Deflation run: 4×4 symmetric matrices with eigenvalues 10, 6, 3 and $\lambda_4$. I remove $\lambda_1=10$ by subtracting $\rho\,xx^T$, where $x$ is a unit vector at angle $\theta$ from the true eigenvector and $\rho$ is its Rayleigh quotient, then diagonalize. The error in $x$ is spread equally over the other three eigenvectors, so $u_4=1/\sqrt3$. (Plain power iteration would suppress $u_4$ for small $\lambda_4$.)

In (a), follow the teal curve from the left. It leaves its dashed line and settles onto the black one, trading slope 2 for slope 1. Orange does the same a decade later.

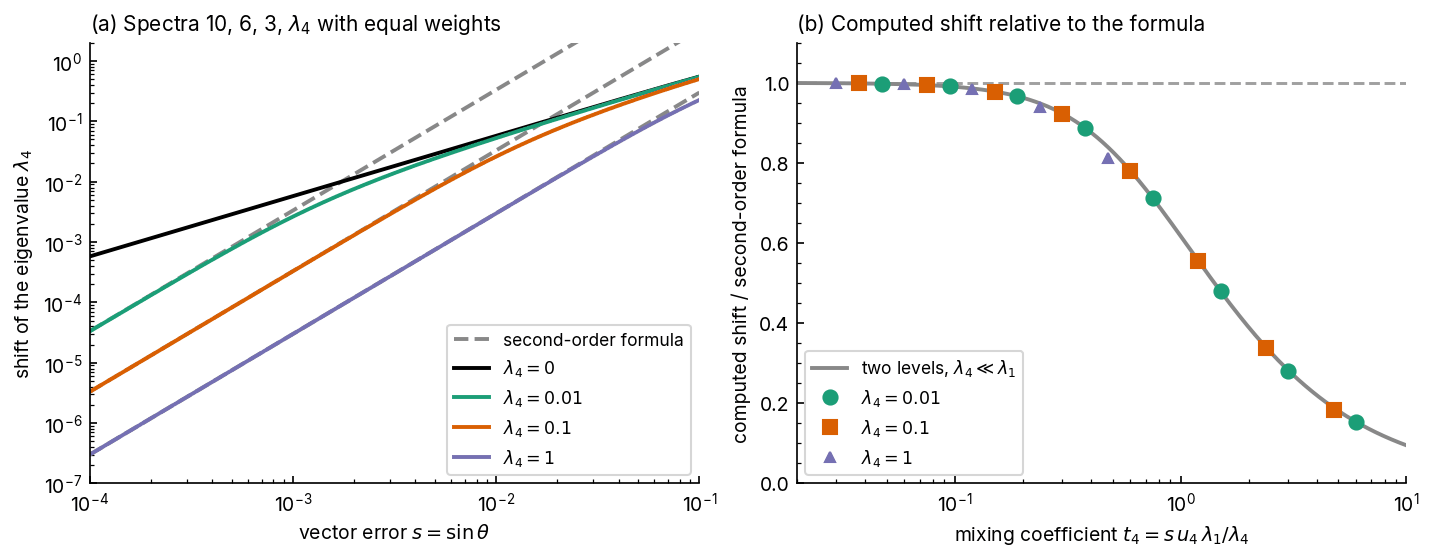

Suspect: the removed level. Deflation parks it near zero, where it couples to $\lambda_4$ with strength $g=\lambda_1 s u_4$. Two levels $\lambda_4$ apart should change regime at $g\approx\lambda_4$, i.e. $t_4=g/\lambda_4\approx1$:

$$s\approx\frac{\sqrt3\,\lambda_4}{10}=1.7\times10^{-3}\ \text{(teal)},\quad 1.7\times10^{-2}\ \text{(orange)}.$$

Those are the places where the upper two dashed lines cut the black one. For purple the sum gives 0.17, beyond the right edge.

Sharper test, the size of the shortfall. The 2×2 problem gives

$$\delta=\tfrac12\left(\sqrt{\lambda_4^2+4g^2}-\lambda_4\right),$$

so at $t_4=1$ the shift should be $(\sqrt5-1)/2=0.62$ of the second-order value $g^2/\lambda_4$. In (b), teal and orange pass through that height on one common curve. The last purple triangles sag below it because two levels no longer suffice: $g$ reaches 0.48, and the levels at 6 and 3 noticeably push the removed level down, away from $\lambda_4$, which weakens the mixing.

Now a case not drawn: $\lambda_4=0.001$, $s=10^{-3}$, same weights. Then $t_4=5.8$ and the second-order formula promises 0.033, over thirty times $\lambda_4$ itself. Multiply by the height of the grey curve at that $t_4$. Check in (a): for large $t_4$, $\delta\approx g-\lambda_4/2$, so the product must land about 0.0005 below the black line at $s=10^{-3}$.